\section*{Peak heating of a buried tier after a surface pulse: the assumption of a uniform half-space}

\subsection*{Statement}

An instantaneous pulse deposits the energy $F$ per unit area at the surface of a stack in which a buried tier begins at the depth $L$. Let the stack be a uniform half-space with thermal conductivity $k_1$, heat capacity per volume $C_1=\rho_1c_1$ (density times specific heat) and diffusivity $D_1=k_1/C_1$. The temperature rise at the depth $L$ then reaches its peak $\Theta_0$ at the time $t_0$, with
\begin{equation}\label{eq:uniform}
\Theta_0=\sqrt{\frac{2}{\pi e}}\,\frac{F}{C_1L},\qquad t_0=\frac{L^2}{2D_1}.
\end{equation}
The conductivity sets the time of the peak and drops out of its height.

The assumption examined here is uniformity, that the material below the depth $L$ has the thermal properties of the material above it. To drop it, let the separation layer $0<z<L$ keep $k_1$, $C_1$ and $D_1$, and let the buried tier fill $z>L$ with its own $k_2$, $C_2$ and $D_2=k_2/C_2$. Define the effusivities $b_i$, their ratio $\beta$ and the reflection coefficient $r$ by
\begin{equation}\label{eq:r}
b_i=\sqrt{k_iC_i},\qquad \beta=\frac{b_2}{b_1},\qquad r=\frac{b_1-b_2}{b_1+b_2}=\frac{1-\beta}{1+\beta}.
\end{equation}
For $b_2\ge b_1$, that is $-1<r\le0$, the peak rise $\Theta$ of the buried tier and its time $t_p$ have the following four properties.

\textbf{First correction.} The heat that has crossed the layer once gives the peak
\begin{equation}\label{eq:first}
\Theta_1=(1+r)\,\Theta_0=\frac{2b_1}{b_1+b_2}\sqrt{\frac{2}{\pi e}}\,\frac{F}{C_1L},
\end{equation}
so the first correction to Eq.~\eqref{eq:uniform}, relative to $\Theta_0$, is $r$.

\textbf{Remainder.} All further passages through the layer together contribute a factor $G$ that is a function of $r$ alone:
\begin{equation}\label{eq:bounds}
\Theta=\Theta_1\,G(r),\qquad 1+re^{-4}\le G(r)\le1 .
\end{equation}
Hence $\Theta$ falls short of $\Theta_1$ by less than $e^{-4}=1.83\,\%$ of $\Theta_1$, however large $\beta$ is.

\textbf{Time of the peak.} The peak lies in the interval $t_0/2<t_p\le t_0$. For small $|r|$,
\begin{equation}\label{eq:small}
t_p=t_0\left[1+8re^{-4}+O(r^2)\right],\qquad G=1+re^{-4}+O(r^2).
\end{equation}

\textbf{Scaling.} The peak remains proportional to $F/L$. It is unchanged when both conductivities are multiplied by the same factor, but it depends on their ratio.

For the model of the last section, an oxide layer of $500\,\mathrm{nm}$ on a silicon tier with partly assumed thermal parameters, the first correction multiplies the peak by $0.188$ and the remainder multiplies it by $0.988$. Equation~\eqref{eq:uniform} overestimates the peak of that model by a factor of $5.38$.

\subsection*{Premises}

The depth $z$ is measured from the surface into the stack, and $\theta(z,t)$ is the rise above a uniform initial temperature. Heat flows along $z$ according to Fourier's law. The $k_i$ and $C_i$ are constants, and there is no change of phase, so that in each medium
\begin{equation}\label{eq:heat}
\frac{\partial\theta}{\partial t}=D_i\,\frac{\partial^2\theta}{\partial z^2}.
\end{equation}
The energy $F$ is the absorbed energy per area. It is released at $t=0$ in an absorber of zero thickness and zero heat capacity at $z=0$, and no heat crosses the surface afterwards:
\begin{equation}\label{eq:surface}
-k_1\,\frac{\partial\theta}{\partial z}\bigg|_{z=0}=F\,\delta(t).
\end{equation}
The two media are in perfect thermal contact, which means that $\theta$ and the heat flux $-k\,\partial\theta/\partial z$ are continuous at $z=L$. The buried medium extends to infinite depth, where $\theta$ vanishes. These premises define the range of validity of the statement, and Eq.~\eqref{eq:uniform} uses all of them together with $k_2=k_1$ and $C_2=C_1$.

The buried medium starts at $\theta=0$ and contains no source. By the maximum principle for the heat equation, none of its points rises above the highest temperature of its top face. The peak of the tier as a whole is therefore $\Theta=\max_t\theta(L,t)$.

\subsection*{Where uniformity enters}

Write $\bar\theta(z,s)=\int_0^\infty\theta(z,t)\,e^{-st}\,dt$ for the Laplace transform, with $s>0$ and with the whole pulse included in the integral. Put $q_i=\sqrt{s/D_i}$, so that $k_iq_i=b_i\sqrt{s}$. In the layer, Eq.~\eqref{eq:heat} becomes $\partial_z^2\bar\theta=q_1^2\bar\theta$, with the general solution
\begin{equation}\label{eq:general}
\bar\theta(z,s)=A\,e^{-q_1z}+B\,e^{q_1z}.
\end{equation}
The surface condition \eqref{eq:surface} supplies one relation between the two coefficients,
\begin{equation}\label{eq:AB}
b_1\sqrt{s}\,(A-B)=F .
\end{equation}
The second relation has to come from below, and this is the step that uses uniformity. In a uniform half-space Eq.~\eqref{eq:general} holds down to infinite depth, where the growing exponential is inadmissible. Hence $B=0$ and $A=F/(b_1\sqrt{s})$.

The return to the time domain uses two transform pairs, valid for $a>0$:
\begin{equation}\label{eq:pairs}
\frac{e^{-a\sqrt{s}}}{\sqrt{s}}\;\longleftrightarrow\;\frac{e^{-a^2/4t}}{\sqrt{\pi t}},\qquad
\frac{e^{-a\sqrt{s}}}{s}\;\longleftrightarrow\;\operatorname{erfc}\frac{a}{2\sqrt{t}} .
\end{equation}
The first pair, with $a=z/\sqrt{D_1}$ and $b_1=C_1\sqrt{D_1}$, gives
\begin{equation}\label{eq:gauss}
\theta(z,t)=\frac{F}{C_1\sqrt{\pi D_1t}}\,\exp\left(-\frac{z^2}{4D_1t}\right).
\end{equation}
At fixed depth its logarithmic derivative with respect to time is $-1/(2t)+z^2/(4D_1t^2)$, which changes from positive to negative at $t=z^2/(2D_1)$. At that time the square root in the denominator equals $z\sqrt{\pi/2}$ and the exponential equals $e^{-1/2}$. Setting $z=L$ proves Eq.~\eqref{eq:uniform}.

With a different medium below $L$, Eq.~\eqref{eq:general} holds on a finite interval, and decay at infinity no longer removes $B$. The decay condition now applies to the buried medium, where
\begin{equation}\label{eq:lower}
\bar\theta(z,s)=\bar\theta(L,s)\,e^{-q_2(z-L)} .
\end{equation}
The transformed flux into that medium is $k_2q_2\,\bar\theta(L,s)$. By the continuity of temperature and flux, the solution in the layer must then satisfy
\begin{equation}\label{eq:load}
-k_1\,\frac{\partial\bar\theta}{\partial z}\bigg|_{z=L}=b_2\sqrt{s}\;\bar\theta(L,s).
\end{equation}
The layer thus senses the buried tier through the single number $b_2$. The solution with $B=0$ satisfies Eq.~\eqref{eq:load} if and only if $b_2=b_1$. What Eq.~\eqref{eq:uniform} requires of the buried tier is therefore equal effusivity: a tier with twice the conductivity and half the heat capacity per volume of the layer has the same peak at its top face as the uniform half-space.

\subsection*{The solution for two media}

Inserting Eq.~\eqref{eq:general} into Eq.~\eqref{eq:load} gives
\begin{equation}
b_1\left(Ae^{-q_1L}-Be^{q_1L}\right)=b_2\left(Ae^{-q_1L}+Be^{q_1L}\right),
\end{equation}
whose solution is $Be^{q_1L}=r\,Ae^{-q_1L}$ with the $r$ of Eq.~\eqref{eq:r}. At the interface the returning part of the solution is $r$ times the arriving part, and their sum is $1+r$ times the arriving part. The factor $\sqrt{s}$ has cancelled, so $r$ is independent of $s$ and passes unchanged through the inverse transform.

Equation~\eqref{eq:AB} now fixes $A=F/[b_1\sqrt{s}\,(1-re^{-2q_1L})]$. The transform of the temperature at the top face of the tier is
\begin{equation}\label{eq:transform}
\bar\theta(L,s)=\frac{F}{b_1\sqrt{s}}\,\frac{(1+r)\,e^{-q_1L}}{1-re^{-2q_1L}}
=\frac{(1+r)F}{b_1\sqrt{s}}\sum_{n=0}^{\infty}r^n\,e^{-(2n+1)q_1L}.
\end{equation}
Positive effusivities give $|r|<1$, so the geometric series converges absolutely. Apart from the factor $r^n$, each term is the transform of a positive function, and Fubini's theorem permits inversion term by term. The first pair in Eq.~\eqref{eq:pairs}, with $a=(2n+1)L/\sqrt{D_1}$, yields
\begin{equation}\label{eq:images}
\theta(L,t)=\frac{(1+r)F}{C_1\sqrt{\pi D_1t}}\sum_{n=0}^{\infty}r^n\exp\left(-\frac{(2n+1)^2L^2}{4D_1t}\right).
\end{equation}
Term $n$ has the form of Eq.~\eqref{eq:gauss} at the distance $(2n+1)L$, which is one crossing of the layer followed by $n$ round trips. Each round trip carries a factor $r$ from the buried interface and a factor $1$ from the insulated surface.

The term $n=0$ is the uniform solution multiplied by the constant $1+r$. It peaks at $t_0$ with the height $(1+r)\Theta_0$, which proves Eq.~\eqref{eq:first}.

\subsection*{Bounds on the remainder}

Introduce the reciprocal reduced time $v=t_0/t$. Then $L^2/(4D_1t)=v/2$ and $F/(C_1\sqrt{\pi D_1t})=\Theta_0\sqrt{ev}$. With $(2n+1)^2=1+4n(n+1)$, Eq.~\eqref{eq:images} factorises as
\begin{equation}\label{eq:factor}
\theta(L,t)=\Theta_1\,f(v)\,S(v),
\end{equation}
where
\begin{equation}\label{eq:fS}
f(v)=\sqrt{v}\,e^{(1-v)/2},\qquad
S(v)=\sum_{n=0}^{\infty}r^n e^{-2n(n+1)v}=1+re^{-4v}+r^2e^{-12v}+\cdots
\end{equation}
The function $f$ rises from zero to its maximum $f(1)=1$ and then falls back to zero. The product $fS$ contains no parameter other than $r$, so its maximum over $v$ is a function of $r$ alone. This maximum is the factor $G(r)$ in Eq.~\eqref{eq:bounds}.

For $r=0$ the sum is $S=1$, and $G=1$ and $t_p=t_0$. For $-1<r<0$ the terms of $S$ alternate in sign. The magnitude of term $n+1$ divided by that of term $n$ is $|r|e^{-4(n+1)v}$, which is less than one for every $v>0$. By the Leibniz criterion the sum lies between successive partial sums:
\begin{equation}\label{eq:leibniz}
1+re^{-4v}\le S(v)\le1 .
\end{equation}
The upper inequality and $f\le1$ give $fS\le1$ at all times, so $G\le1$. The maximum of $fS$ is at least its value at $v=1$, so the lower inequality gives $G\ge S(1)\ge1+re^{-4}$. This proves Eq.~\eqref{eq:bounds}.

The number $e^{-4}$ comes from the path lengths. Heat that has made one round trip has travelled $3L$ instead of $L$, and at $t_0$ its Gaussian factor is $e^{-9/2}$ instead of $e^{-1/2}$. The first correction is thus of order $r$, whereas the remainder is at most $|r|e^{-4}$, and Eq.~\eqref{eq:first} does not require $|r|$ to be small.

\subsection*{The time of the peak}

Let $-1<r<0$, and let $v_p=t_0/t_p$ be a point at which $fS$ takes its maximum. Since $S\le1$, this point satisfies $f(v_p)\ge G>1-e^{-4}=0.982$. The values $f(1/2)=0.908$ and $f(2)=0.858$ are both smaller than this, and $f$ is monotonic on each side of $v=1$. Hence $1/2<v_p<2$.

On this interval the series for the derivatives $S'$ and $S''$ begin at $n=1$ and alternate in sign. The ratios of the magnitudes of successive terms are at most $3e^{-8v}$ and $9e^{-8v}$ respectively, and both are below one for $v\ge1/2$. Each sum therefore has the sign of its first term. These first terms are $-4re^{-4v}$ and $16re^{-4v}$, so $S'>0$ and $S''<0$. Since $S>0$ by Eq.~\eqref{eq:leibniz}, it follows that
\begin{equation}\label{eq:concave}
\frac{d^2}{dv^2}\ln(fS)=-\frac{1}{2v^2}+\frac{S''}{S}-\left(\frac{S'}{S}\right)^2<0 ,
\end{equation}
and the interval contains a single stationary point. At $v=1$ the slope of $\ln(fS)$ is $S'/S>0$, so that point lies in $1<v_p<2$. This proves $t_0/2<t_p<t_0$ for negative $r$.

Differentiating $fS$ term by term gives the equation for the peak and, from its root, the factor $G$:
\begin{equation}\label{eq:root}
\sum_{n=0}^{\infty}r^n\left[1-(2n+1)^2v_p\right]e^{-2n(n+1)v_p}=0,\qquad G=f(v_p)\,S(v_p).
\end{equation}
For small $|r|$ the first of these equations reads $1-v_p+r(1-9v_p)e^{-4v_p}=O(r^2)$. Setting $v_p=1$ in the term that already carries a factor $r$ gives $v_p=1-8re^{-4}+O(r^2)$, and the reciprocal is $t_p/t_0$. Because $f$ is stationary at $v=1$, this shift changes $f$ at second order in $r$, while $S(v_p)=1+re^{-4}+O(r^2)$. Both expansions in Eq.~\eqref{eq:small} follow.

\subsection*{What remains of the independence of conductivity}

Neither $r$ nor $G$ contains $F$ or $L$, so $\Theta=(1+r)G\,\Theta_0$ is proportional to $F/L$. The condition that the rise of the tier stay at or below an allowed value $\Theta_{\max}$ is therefore
\begin{equation}\label{eq:thickness}
L\ge(1+r)\,G(r)\,\sqrt{\frac{2}{\pi e}}\,\frac{F}{C_1\Theta_{\max}} .
\end{equation}
The required separation is reduced from its uniform value by the same factor as the peak.

Multiplying both conductivities by a factor $\lambda$ at fixed heat capacities leaves $r$ and $\Theta_0$ unchanged and divides $t_0$ by $\lambda$. By Eq.~\eqref{eq:factor} the tier then passes through the same temperatures on a rescaled time axis, and its peak is the same. A uniform half-space has a single conductivity, so every change of it is a common rescaling of this kind. That is why Eq.~\eqref{eq:uniform} has no conductivity in $\Theta_0$.

Two media also have a ratio of conductivities, which no rescaling of time removes. With $b_1/C_1=\sqrt{D_1}$, Eq.~\eqref{eq:first} takes the form
\begin{equation}\label{eq:alt}
\Theta_1=2\sqrt{\frac{2}{\pi e}}\,\frac{F\sqrt{D_1}}{(b_1+b_2)\,L},
\end{equation}
and its logarithmic derivatives at fixed heat capacities are
\begin{equation}\label{eq:sens}
\frac{\partial\ln\Theta_1}{\partial\ln k_1}=-\frac{\partial\ln\Theta_1}{\partial\ln k_2}=\frac{b_2}{2(b_1+b_2)}=\frac{1-r}{4}.
\end{equation}
The exponent is $1/4$ at equal effusivities and tends to $1/2$ as $\beta\to\infty$. A less conducting layer or a more conducting tier lowers $\Theta_1$, and by Eq.~\eqref{eq:bounds} the full peak $\Theta$ follows $\Theta_1$ to within the fraction $e^{-4}$. This completes the proof of the scaling property.

\subsection*{The heat taken up by the tier}

Let $Q(t)$ be the heat per area that has crossed the plane $z=L$ up to the time $t$. Its transform is the flux in Eq.~\eqref{eq:load} divided by $s$. Equation~\eqref{eq:transform}, the identity $b_2(1+r)=b_1(1-r)$ and the second pair in Eq.~\eqref{eq:pairs} give
\begin{equation}\label{eq:Q}
Q(t)=(1-r)\,F\sum_{n=0}^{\infty}r^n\operatorname{erfc}\left[(2n+1)\sqrt{v/2}\,\right].
\end{equation}
As $t\to\infty$ every complementary error function tends to one and the sum tends to $1/(1-r)$, so the tier ends by receiving the whole of $F$. In the term $n=0$ the interface multiplies the transferred heat by $1-r$ and the temperature by $1+r$. For negative $r$ this term describes a tier that takes up heat faster than the uniform half-space while it stays cooler.

\subsection*{Size of the correction for an oxide separation of 500 nm}

The separation is a silicon dioxide layer of thickness $L=500\,\mathrm{nm}$, represented by a model oxide with the assumed values $k_1=1.4\,\mathrm{W/(m\,K)}$ and $C_1=1.6\,\mathrm{J/(cm^3\,K)}$. The buried tier is a silicon half-space with the compiled conductivity $k_2=130\,\mathrm{W/(m\,K)}$ (Ioffe Institute) and the assumed heat capacity $C_2=1.6\,\mathrm{J/(cm^3\,K)}$. The two heat capacities are taken equal, so the whole correction is due to the contrast in conductivity. The pulse lasts $\tau=1\,\mathrm{ps}$ and deposits $F=1\,\mathrm{J/m^2}$; all temperature rises scale in proportion to $F$. The results below rest on the assumed parameters and are those of the model.

The uniform half-space of model oxide has $D_1=8.75 \times 10^{-7}\,\mathrm{m^2/s}$, and Eq.~\eqref{eq:uniform} gives $\Theta_0=0.605\,\mathrm{K}$ at $t_0=143\,\mathrm{ns}$. With the silicon tier in place, the effusivity ratio is $\beta=9.64$ and the reflection coefficient is $r=-0.812$. The first correction lowers the peak by $81.2\,\%$, to
\begin{equation}
\Theta_1=0.1137\,\mathrm{K}.
\end{equation}
Equation~\eqref{eq:bounds} limits the further reduction to $1.49\,\%$ of $\Theta_1$, which places the full peak between $0.1121\,\mathrm{K}$ and $0.1137\,\mathrm{K}$.

Equation~\eqref{eq:root} is solved with the terms $n\le5$; for $v\ge1$ the first omitted term of $S$ is below $e^{-84}$. The root is $v_p=1.091$, with $G=0.9877$, so that
\begin{equation}
\Theta=0.1124\,\mathrm{K},\qquad t_p=131\,\mathrm{ns}.
\end{equation}
The round trips thus lower the peak by $1.23\,\%$ of $\Theta_1$. They also advance it by $8.35\,\%$ of $t_0$; the first-order expression in Eq.~\eqref{eq:small} gives $126\,\mathrm{ns}$ for its time. The table lists the same quantities for several effusivity ratios, the model stack among them.

\begin{center}
\begin{tabular}{lcccc}
\hline
$\beta$ & $r$ & $\Theta_1/\Theta_0$ & $\Theta/\Theta_0$ & $t_p/t_0$\\
\hline
$1$ & $0$ & $1$ & $1$ & $1$\\
$2$ & $-0.333$ & $0.6667$ & $0.6629$ & $0.959$\\
$5$ & $-0.667$ & $0.3333$ & $0.3299$ & $0.928$\\
$9.64$ (model stack) & $-0.812$ & $0.1880$ & $0.1857$ & $0.917$\\
$20$ & $-0.905$ & $0.0952$ & $0.0940$ & $0.910$\\
\hline
\end{tabular}
\end{center}

These values are for an instantaneous pulse, and linearity carries them over to the pulse of duration $\tau$. For any pulse shape of non-negative power, the response is a weighted average of Eq.~\eqref{eq:factor} over a time window of length $\tau$. Its peak $\Theta_\tau$ therefore cannot exceed $\Theta$. When the window is centred on $t_p$, the average is at least the smallest value in the window, and a Taylor expansion over the distance $\tau/2$ from the maximum gives
\begin{equation}\label{eq:pulse}
0\le1-\frac{\Theta_\tau}{\Theta}\le\frac{\kappa\,\tau^2}{8\,t_p^2}+O\!\left(\frac{\tau^3}{t_p^3}\right),\qquad
\kappa=-v_p^2\,\frac{d^2\ln(fS)}{dv^2}\bigg|_{v_p}.
\end{equation}
In the model $\kappa=0.701$, and the leading term of this bound is $5.1 \times 10^{-12}$. The duration of the pulse thus changes the peak by far less than the round trips do.

When do the round trips begin to matter? The figure shows $\theta(L,t)$ from Eq.~\eqref{eq:factor} under $500\,\mathrm{nm}$ of model oxide at $F=1\,\mathrm{J/m^2}$, for the uniform half-space, a tier with $\beta=2$ and the silicon tier with $\beta=9.64$. For silicon the first crossing alone, which is the uniform curve multiplied by $1+r=0.188$, follows the full series closely up to the peak, and only during the cooling do the round trips pull the temperature clearly below it.

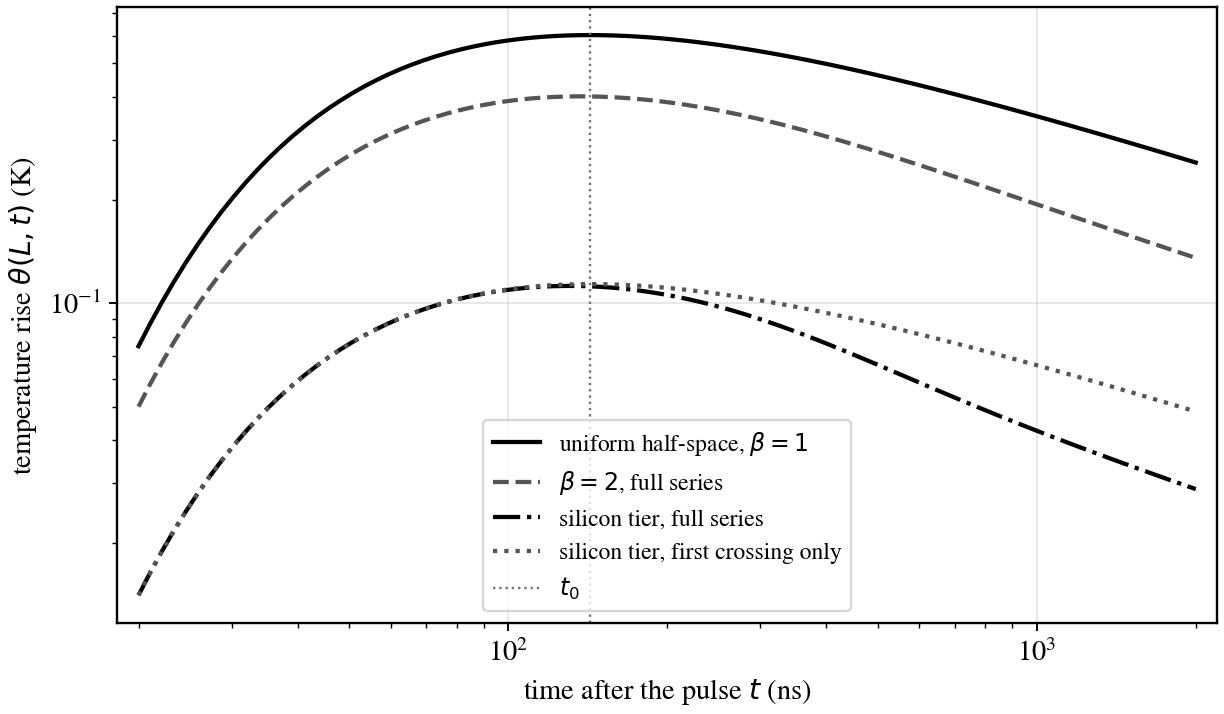

By Eq.~\eqref{eq:Q}, the silicon tier has taken up the fraction $0.571$ of the pulse energy at the time $t_0$, against $0.317$ for the region below $L$ in the uniform half-space. The exponent in Eq.~\eqref{eq:sens} is $0.453$, and doubling the conductivity of the model oxide multiplies $\Theta_1$ by $1.36$ while it leaves $\Theta_0$ unchanged. The uniform formula gives $5.38$ times the peak of the model stack. By Eq.~\eqref{eq:thickness}, it would call for a separation of $2.69\,\mu\mathrm{m}$ to hold the tier to the rise that the model reaches with $500\,\mathrm{nm}$.